# How much mobility can electron-electron collisions cost?

We have electrons in a single parabolic band, filled to a chemical potential $\eta kT$ above the band bottom. Impurities or phonons slow them, with a relaxation time $\tau\propto E^s$. Collisions among the electrons remove no momentum, but they pass it between electrons that lose it at different rates, and that lowers the mobility from $\mu_0$ to, at most, $\mu_\infty$. The calculated loss here is that worst case, infinitely frequent collisions.

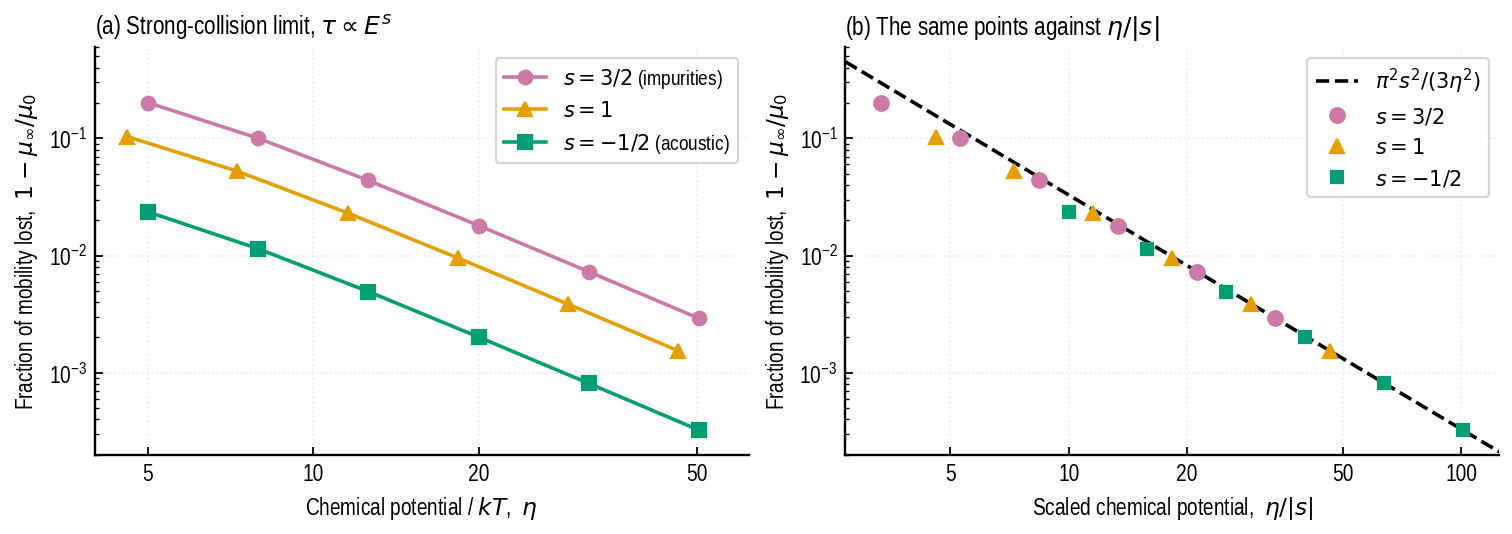

Start on the left, at $\eta=20$. Read the pink marker, then the teal one directly below it, and divide. You get about nine. The exponents, $3/2$ and $-1/2$, differ in size by a factor of three, so the loss goes as $s^2$.

Here is why. Without mutual collisions, the mobility follows the average of $\tau$. With very frequent ones, it follows the inverse of the average of $1/\tau$. For a narrow spread, these two differ by the relative variance of $\tau$. The electrons that carry the current sit in a thermal window around the Fermi level, with a standard deviation in energy of $\pi kT/\sqrt3$, about $1.8\,kT$. Divide by the Fermi energy, multiply by $|s|$, and you have the relative spread of $\tau$. Square it:

$$1-\frac{\mu_\infty}{\mu_0}\approx\frac{\pi^2}{3}\left(\frac{s}{\eta}\right)^2$$

That is the dashed line on the right. Plotted against $\eta/|s|$, the three colours merge onto it towards the lower right.

Now look at the leftmost marker of each colour. All three hang below the line by nearly the same height, roughly 30 percent, although they sit at quite different places along the axis. What they share is $\eta$ close to 5. So the condition for the law is that $\eta$ itself be large; a large $\eta/|s|$ is not enough.

Let's use it on a scatterer that isn't plotted. Piezoelectric phonons give $\tau\propto E^{1/2}$. How degenerate must the electrons be before you can neglect their mutual collisions to within one percent?

Go to $10^{-2}$ on the vertical axis of the right panel, across to the dashed line, and down. Half of the number you find there is your $\eta$; I get about 9. The teal squares can check this, because the sign of $s$ drops out: $+1/2$ and $-1/2$ lose exactly the same fraction. In the left panel, teal crosses one percent slightly before 9, so the line errs on the safe side.

For ionized impurities, treated as a pure $E^{3/2}$ law, the same tolerance needs three times that $\eta$, about 27. At a fixed Fermi energy, that means cooling to a third of the temperature.